# Dropping a surface term in a PAW matrix element

A GGA code can keep the radial derivative on the product of partial waves $P_{ss}=R_s^2$, or integrate by parts and move it onto $r^2B_0$. Here $B_0(r)$ is the projection of $2f_\sigma\,\partial_r n$ on $Y_{00}$, with $f(n,\sigma)$ the energy density and $\sigma=|\nabla n|^2$. The data sheet gives both integrals up to a radius $R$, for unpolarised PBE and a model $s,p$ dataset that describes no particular element. The smooth functions, core density included, join the all-electron ones at $r_c$ in value and three derivatives.

**Problem.** A code uses the dashed integrals and omits the surface terms. What is the error in each set, and in their difference, (i) at $r_c$ and (ii) at the inner radius $R_0>0$ where the all-electron set needs no surface term?

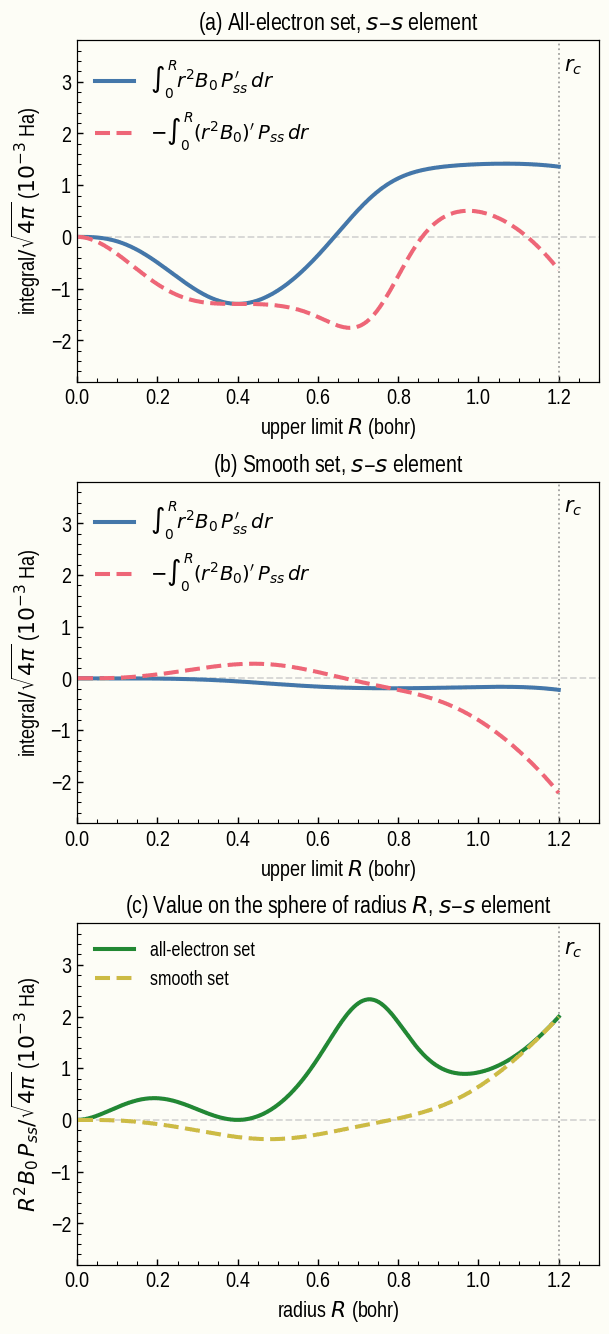

**Solution.** At any $R$, the solid curve minus the dashed one is the surface term, which panel (c) gives from values on that sphere alone.

(i) At $r_c$, in mHa, the gaps are

$$\text{(a)}\quad 1.4-(-0.6)=2.0,\qquad \text{(b)}\quad -0.2-(-2.2)=2.0 .$$

This is the height at which the curves of (c) meet. Each set comes out 2.0 mHa too low, yet the all-electron minus smooth difference is 1.6 mHa by either route. Omitting the term in one set only would cause an error as large as the whole correction $\Delta H_{ss}=2.0$ mHa.

(ii) Find $R_0$ where solid and dashed touch in (a). The green curve touches zero there without crossing it: $R_s$ has a node, so $P_{ss}$ has a double zero. At that radius the yellow curve is at about $-0.3$ mHa, because the smooth wave has no node. The all-electron integral is now exact, but the difference is about 0.3 mHa too low.

The omission is therefore harmless where both sets are wrong by the same amount, and harmful where one of them is right.